# The Debye–Hückel correlation energy and the plasma parameter

## Premises and conventions

SI units are used, $k$ is Boltzmann's constant and $e>0$ is the elementary charge. The plasma is unbounded, uniform on average and free of external fields. Its charged species $s$ have charges $q_s$ and mean number densities $n_s$, and it is neutral:

$$\sum_s n_s q_s=0. \tag{1}$$

All problems rest on four premises.

1. **Classical equilibrium.** All species share one temperature $T$ and obey classical statistics. With the electron density $n_e$ and the thermal wavelength of the electrons $\Lambda=\sqrt{2\pi\hbar^2/(m_e kT)}$, we require $n_e\Lambda^3\ll1$, and $\Lambda$ small compared with the screening length of Problem 1.
2. **Coulomb interaction.** The charged particles are point charges that interact as in vacuum. A bound electron counts as part of its atom or ion. Neutral particles form an ideal gas and do not affect the field.
3. **Mean field.** Around a chosen charge, the density of each species follows the Boltzmann factor of the mean potential.
4. **Weak coupling.** The Boltzmann factor is expanded to first order in the potential, and this linear form is used at all distances. Problem 5 turns this premise into a condition on density and temperature.

The zero of electrostatic energy is the state in which all charges are infinitely far apart, so the self-energy of a point charge is not counted.

## Problem 1. The screened potential

A particle of charge $Q$ sits at the origin. Find the mean potential $\phi(r)$ around it, with $\phi\to0$ at infinity, and identify the length over which it decays.

**Solution.** By premises 3 and 4, the density of species $s$ at distance $r$ is

$$n_s(r)=n_s\exp\left(-\frac{q_s\phi}{kT}\right)\simeq n_s\left(1-\frac{q_s\phi}{kT}\right). \tag{2}$$

Multiply by $q_s$ and sum over the species. The term of order zero vanishes by Eq. (1), which leaves the charge density of the cloud around $Q$:

$$\rho(r)=-\frac{\phi}{kT}\sum_s n_sq_s^2=-\frac{\varepsilon_0\phi}{L^2}.$$

The second equality defines the **total Debye length** $L$:

$$\frac{1}{L^2}=\frac{1}{\varepsilon_0kT}\sum_s n_sq_s^2. \tag{3}$$

Each charged species adds a positive term to this sum, whatever its sign or mass. Ions therefore take part in the screening together with the electrons.

For $r>0$, Poisson's equation $\nabla^2\phi=-\rho/\varepsilon_0$ reads, in spherical symmetry,

$$\frac1r\frac{d^2(r\phi)}{dr^2}=\frac{\phi}{L^2}.$$

Its general solution is $r\phi=A\exp(-r/L)+B\exp(r/L)$. The condition at infinity requires $B=0$. Gauss's law on a sphere that shrinks onto the origin requires $A=Q/(4\pi\varepsilon_0)$. Hence

$$\boxed{\phi(r)=\frac{Q}{4\pi\varepsilon_0 r}\exp\left(-\frac rL\right).} \tag{4}$$

## Problem 2. The screening cloud

(a) Find the charge of the cloud within a radius $r$, and its total charge.

(b) Find the potential $\phi_{\rm cl}$ that the cloud produces at the position of $Q$.

**Solution.** (a) Inserting Eq. (4) into $\rho=-\varepsilon_0\phi/L^2$ gives

$$\rho(r)=-\frac{Q}{4\pi L^2r}\exp\left(-\frac rL\right).$$

With $x=r'/L$ as the variable of integration, the charge within $r$ is

$$Q_{\rm cl}(r)=\int_0^r\rho(r')\,4\pi r'^2\,dr'=-Q\int_0^{r/L}x\exp(-x)\,dx.$$

Integration by parts yields

$$Q_{\rm cl}(r)=-Q\left[1-\left(1+\frac rL\right)\exp\left(-\frac rL\right)\right]. \tag{5}$$

For $r\to\infty$ this tends to $-Q$. The particle and its cloud together are neutral.

(b) A shell of radius $r$ and thickness $dr$ carries the charge $4\pi r^2\rho\,dr$ and produces at its centre this charge divided by $4\pi\varepsilon_0r$. Summing the shells,

$$\phi_{\rm cl}=\frac1{\varepsilon_0}\int_0^\infty\rho\,r\,dr=-\frac{Q}{4\pi\varepsilon_0L^2}\int_0^\infty\exp\left(-\frac rL\right)dr,$$

so that

$$\boxed{\phi_{\rm cl}=-\frac{Q}{4\pi\varepsilon_0L}.} \tag{6}$$

As a check, subtract the particle's own Coulomb potential from Eq. (4) and let $r$ tend to zero:

$$\lim_{r\to0}\frac{Q}{4\pi\varepsilon_0}\,\frac{\exp(-r/L)-1}{r}=-\frac{Q}{4\pi\varepsilon_0L}.$$

The energy $Q\phi_{\rm cl}$ of the particle in the field of its cloud is proportional to $-Q^2$. It is negative for either sign of the charge.

## Problem 3. The correlation energy density

(a) Find the mean electrostatic energy per unit volume, $u_c$, from the result of Problem 2.

(b) Derive it again as a sum over pairs, and show that it vanishes for uncorrelated particles.

**Solution.** (a) The electrostatic energy of a set of point charges is $\frac12\sum_iq_i\phi_i$, where $\phi_i$ is the potential at particle $i$ due to all the others. The factor $\frac12$ is needed because the sum contains each pair twice. Each particle of the plasma can play the part of $Q$, so the mean of $\phi_i$ is given by Eq. (6) with $Q=q_i$. Per unit volume,

$$u_c=\frac12\sum_sn_sq_s\left(-\frac{q_s}{4\pi\varepsilon_0L}\right)=-\frac{1}{8\pi\varepsilon_0L}\sum_sn_sq_s^2.$$

By Eq. (3) the remaining sum equals $\varepsilon_0kT/L^2$. Therefore

$$\boxed{u_c=-\frac{kT}{8\pi L^3}.} \tag{7}$$

The composition of the plasma enters this result through $L$.

(b) Write the density of species $t$ at distance $r$ from a particle of species $s$ as $n_t[1+h_{st}(r)]$, which defines the pair correlation function $h_{st}$. Equations (2) and (4) give

$$h_{st}(r)=-\frac{q_sq_t}{4\pi\varepsilon_0kT\,r}\exp\left(-\frac rL\right).$$

This is symmetric in $s$ and $t$, positive for unlike charges and negative for like charges. The energy density of all pairs is

$$u_c=\frac12\int_0^\infty\sum_{s,t}n_sn_t\,\frac{q_sq_t}{4\pi\varepsilon_0r}\,[1+h_{st}(r)]\,4\pi r^2\,dr.$$

The term 1 in the bracket carries the factor $\left(\sum_sn_sq_s\right)^2$, which is zero at each $r$. Uncorrelated particles, for which $h_{st}=0$, thus have no mean electrostatic energy, and $u_c$ is due to the correlations. The term with $h_{st}$ gives

$$u_c=-\frac{\left(\sum_sn_sq_s^2\right)^2}{8\pi\varepsilon_0^2kT}\int_0^\infty\exp\left(-\frac rL\right)dr=-\frac{kT}{8\pi L^4}\int_0^\infty\exp\left(-\frac rL\right)dr. \tag{8}$$

The integral equals $L$, and Eq. (7) is recovered. The product $q_sq_th_{st}$ is negative for each pair of species. Both the surplus of unlike neighbours and the deficit of like neighbours lower the energy.

## Problem 4. Singly charged pairs and the plasma parameter

The charged particles are now electrons and singly charged positive ions, each of density $n$.

(a) Find the ratio of $u_c$ to the thermal energy density $u_{\rm th}$, defined as the translational kinetic energy of the charged particles per unit volume.

(b) The Landau length $b=e^2/(4\pi\varepsilon_0kT)$ is the distance at which the Coulomb energy of two elementary charges has the magnitude $kT$. Express the ratio through the **plasma parameter**, defined here as $g=b/L$.

(c) Express the ratio through the number of particles in a Debye sphere, and through the Coulomb energy at the mean spacing.

**Solution.** (a) Electrons and ions contribute equally to Eq. (3):

$$L=\sqrt{\frac{\varepsilon_0kT}{2ne^2}}=\frac{\lambda_e}{\sqrt2},\qquad \lambda_e=\sqrt{\frac{\varepsilon_0kT}{ne^2}}, \tag{9}$$

where $\lambda_e$ is the Debye length of the electrons taken alone. By classical equipartition each particle has the mean kinetic energy $\frac32kT$. There are $2n$ charged particles per unit volume, so $u_{\rm th}=3nkT$. Dividing Eq. (7) by this gives

$$\boxed{\frac{u_c}{u_{\rm th}}=-\frac{1}{24\pi nL^3}.} \tag{10}$$

(b) In terms of $b$, Eq. (9) reads $1/L^2=8\pi nb$. Hence

$$g=\frac bL=\frac{1}{8\pi nL^3}=\sqrt{8\pi n\,b^3}. \tag{11}$$

Equations (7) and (10) become

$$u_c=-g\,nkT,\qquad\frac{u_c}{u_{\rm th}}=-\frac g3. \tag{12}$$

The correlation energy per electron–ion pair is $-gkT$. Since $b\propto1/T$, the last form in Eq. (11) shows that $g\propto n^{1/2}T^{-3/2}$. The coupling grows with rising density and with falling temperature.

(c) At the mean density, a sphere of radius $L$ holds $N_L$ charged particles of both signs, and a sphere of radius $\lambda_e$ holds $N_e$ electrons:

$$N_L=\frac{4\pi}{3}\,2nL^3=\frac1{3g},\qquad N_e=\frac{4\pi}{3}\,n\lambda_e^3=\sqrt2\,N_L.$$

Define the mean spacing $a$ by $\frac{4\pi}{3}\,2na^3=1$, and the coupling parameter by $\Gamma=b/a$. This $\Gamma$ is the magnitude of the Coulomb energy at distance $a$ in units of $kT$. Then $1/L^2=3b/a^3$, so $g^2=3\Gamma^3$. The ratio takes the equivalent forms

$$\frac{u_c}{u_{\rm th}}=-\frac{1}{9N_L}=-\frac{\sqrt2}{9N_e}=-\frac{\Gamma^{3/2}}{\sqrt3}. \tag{13}$$

A small plasma parameter, a large number of particles in the Debye sphere and a correlation energy small compared with the thermal energy are therefore the same condition.

## Problem 5. The condition of weak coupling

For the plasma of Problem 4, locate the region in which the exponent in Eq. (2) reaches or exceeds unity in magnitude. Within the linear theory, bound the shares of the cloud charge and of the correlation energy that come from this region.

**Solution.** With $|Q|=|q_s|=e$, Eq. (4) gives the magnitude of the exponent as

$$w(r)=\frac{e|\phi|}{kT}=\frac br\exp\left(-\frac rL\right).$$

This function falls monotonically and is smaller than $b/r$. The region with $w\ge1$ therefore lies inside the sphere $r=b$. At the mean spacing $w(a)<\Gamma$, and at the Debye length $w(L)=g\exp(-1)$.

By Eq. (5), the share of the cloud charge inside $r=b$ is

$$s_Q=\int_0^gx\exp(-x)\,dx=1-(1+g)\exp(-g)<\frac{g^2}{2}.$$

By Eq. (8), the share of $u_c$ due to pairs closer than $b$ is

$$s_u=\int_0^g\exp(-x)\,dx=1-\exp(-g)<g.$$

Both bounds follow from $\exp(-x)<1$ in the integrands. Both shares tend to zero with $g$. In this limit the integral in Eq. (8) is built up at distances of order $L$, where $w$ is of order $g$. Premise 4 is accordingly taken to mean

$$\boxed{g\ll1.}$$

Since $b/a=\Gamma$ and $a/L=\sqrt{3\Gamma}$, this condition orders the three lengths as $b<a<L$.

## Problem 6. Free energy, pressure and ionisation energy

(a) For a general composition, find the correlation part $F_c$ of the Helmholtz free energy of a volume $V$ that contains $N_s=n_sV$ particles of species $s$.

(b) Find the corresponding parts of the pressure and of the chemical potentials.

(c) For the plasma of Problem 4, find the effect on the ionisation equilibrium $\mathrm A\rightleftharpoons\mathrm A^++\mathrm e^-$ of a neutral particle A. Take the internal partition functions as independent of density.

**Solution.** (a) At fixed $V$ and $N_s$, the Gibbs–Helmholtz relation for $U_c=u_cV$ is

$$U_c=-T^2\frac{\partial}{\partial T}\left(\frac{F_c}{T}\right).$$

Equation (3) gives $L\propto T^{1/2}$, so $U_c\propto T^{-1/2}$. The constant of integration is fixed by requiring an ideal gas at infinite temperature, that is $F_c/T\to0$. The coupling weakens along the path from $T$ upward, so Eq. (7) applies on the whole path:

$$\frac{F_c}{T}=\int_T^\infty\frac{U_c(T')}{T'^2}\,dT'=U_c(T)\,T^{1/2}\int_T^\infty T'^{-5/2}\,dT'=\frac23\,\frac{U_c(T)}{T}.$$

Thus

$$F_c=-\frac{VkT}{12\pi L^3}=-\frac{VkT}{12\pi}\left(\frac{\sum_sN_sq_s^2}{\varepsilon_0kTV}\right)^{3/2}. \tag{14}$$

(b) At fixed $T$ and $N_s$, Eq. (14) is proportional to $V^{-1/2}$. The correlation pressure is therefore

$$p_c=-\frac{\partial F_c}{\partial V}=\frac{F_c}{2V}=-\frac{kT}{24\pi L^3}=\frac{u_c}{3}. \tag{15}$$

For singly charged pairs the ideal pressure of the charged particles is $p_0=2nkT$, and Eq. (12) gives $p_c/p_0=-g/6$.

Differentiating Eq. (14) with respect to $N_s$ at fixed $T$ and $V$ gives

$$\mu_{c,s}=\frac32\,\frac{F_c\,q_s^2}{\sum_tN_tq_t^2}=-\frac{q_s^2}{8\pi\varepsilon_0L}. \tag{16}$$

(c) Write the ideal chemical potential of each species as $kT\ln(n_s/z_s)$, where $z_s(T)$ is its one-particle partition function per unit volume, with a common zero of energy. By Eq. (16), the electron and the ion each receive the additional term $-gkT/2$, while the neutral particle receives none. The equilibrium condition $\mu_{\rm A}=\mu_i+\mu_e$ becomes

$$\ln\frac{n_{\rm A}}{z_{\rm A}}=\ln\frac{n_in_e}{z_iz_e}-g,$$

or

$$\frac{n_in_e}{n_{\rm A}}=K(T)\exp(g),\qquad K(T)=\frac{z_iz_e}{z_{\rm A}}.$$

The ideal Saha function $K(T)$ contains the ionisation energy $\chi$ in the factor $\exp(-\chi/kT)$. The additional factor $\exp(g)$ is thus equivalent to replacing $\chi$ by $\chi-\Delta\chi$, with

$$\boxed{\Delta\chi=gkT=\frac{e^2}{4\pi\varepsilon_0L}.} \tag{17}$$

## Problem 7. A nitrogen arc

A near-equilibrium nitrogen arc has the electron density $n=$ 10²² m⁻³ and the temperature $kT=$ 1 eV. Model it as a uniform plasma in which electrons, ions and neutral particles share this temperature, and assume that all ions are $\mathrm N^+$.

(a) Compute the characteristic lengths and the plasma parameter, and check the conditions of premises 1 and 4.

(b) Compute the correlation energy density and its ratio to the thermal energy density.

(c) Compute the correlation pressure and the lowering of the ionisation energy.

(d) At the same temperature, find the density at which $|u_c|/u_{\rm th}$ reaches $\delta=$ 2 %.

**Solution.** (a) The temperature is $T=$ 1.16 × 10⁴ K, and neutrality makes the ion density equal to $n$. The definitions of Problem 4 give the following values for the model.

| Quantity | Formula | Value |
|---|---|---|
| Electron Debye length | $\lambda_e=\sqrt{\varepsilon_0kT/(ne^2)}$ | 74.3 nm |
| Total Debye length | $L=\lambda_e/\sqrt2$ | 52.6 nm |
| Mean spacing | $a=[3/(8\pi n)]^{1/3}$ | 22.9 nm |
| Landau length | $b=e^2/(4\pi\varepsilon_0kT)$ | 1.44 nm |
| Plasma parameter | $g=b/L$ | 0.0274 |
| Coupling parameter | $\Gamma=b/a$ | 0.0630 |
| Charged particles within $L$ | $N_L=1/(3g)$ | 12.2 |
| Electrons within $\lambda_e$ | $N_e=\sqrt2\,N_L$ | 17.2 |

The lengths are ordered as $b<a<L$, and $g\ll1$, as premise 4 requires. The exponent of the Boltzmann factor at the Debye length is $w(L)=$ 0.0101. In the linear theory, the sphere $r<b$ holds 0.0368 % of the cloud charge and supplies 2.70 % of the correlation energy.

The thermal wavelength of the electrons is $\Lambda=$ 0.692 nm. It gives $n\Lambda^3=$ 3.31 × 10⁻⁶ and $\Lambda/L=$ 0.0132, so both conditions of premise 1 are met.

(b) Equation (7) and equipartition give

$u_c=-kT/(8\pi L^3)=$ −43.9 J/m³,

$u_{\rm th}=3nkT=$ 4810 J/m³.

With $nL^3=$ 1.45, Eq. (10) gives

$u_c/u_{\rm th}=-1/(24\pi nL^3)=$ −0.00913,

in agreement with $-g/3$ from Eq. (12). The correlation energy per electron–ion pair is −27.4 meV. The ion mass does not occur in Eq. (7), so these values hold for any singly charged positive ion at the same $n$ and $T$.

(c) The ideal pressure of the charged particles is $p_0=$ 3200 Pa. Equation (15) gives $p_c=$ −14.6 Pa, a reduction of $p_0$ by 0.457 %.

By Eq. (17), the ionisation energy is lowered by $\Delta\chi=$ 27.4 meV. The quotient $n_in_e/n_{\rm A}$ therefore exceeds its ideal value by the factor $\exp(g)=$ 1.028.

(d) By Eq. (12), the ratio reaches the magnitude $\delta$ when $g=3\delta$. At fixed temperature $g\propto n^{1/2}$, so the required density is

$n_\delta=n\,(3\delta/g)^2=$ 4.80 × 10²² m⁻³,

where $g$ is the value from part (a). This is 4.80 times the given density. At the given density, the correlations lower the energy of the model arc by 0.913 % of the thermal energy of its charged particles.

How does the weight of the correlations change when the arc is denser or hotter? The figure shows $|u_c|/u_{\rm th}=g/3$ against $n$ for $kT=$ 0.5, 1 and 2 eV; on logarithmic axes each curve is a straight line of slope $1/2$, and that of the model arc reaches $\delta=$ 2 % at $n_\delta=$ 4.80 × 10²² m⁻³. Since $g\propto n^{1/2}T^{-3/2}$, doubling the temperature moves a given ratio to 8 times the density.

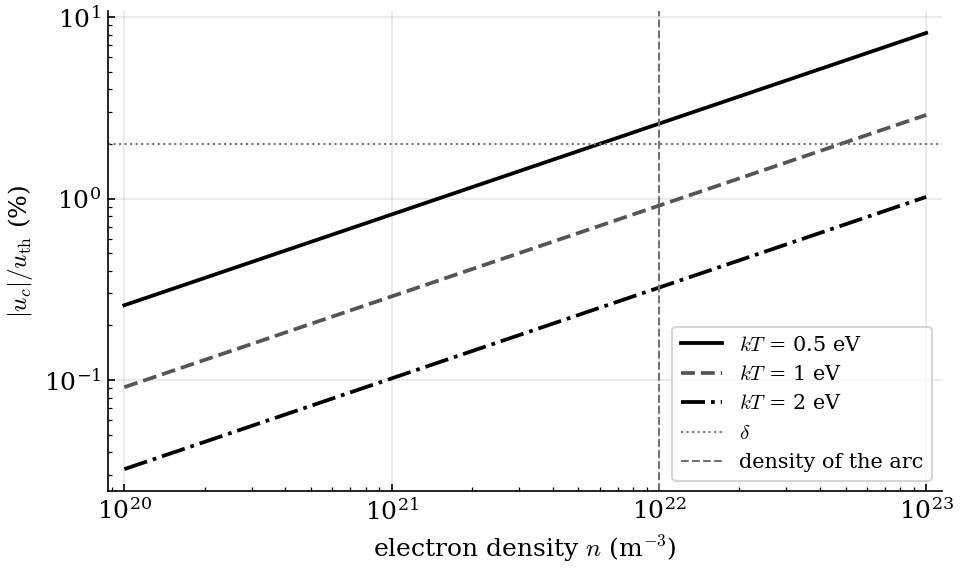

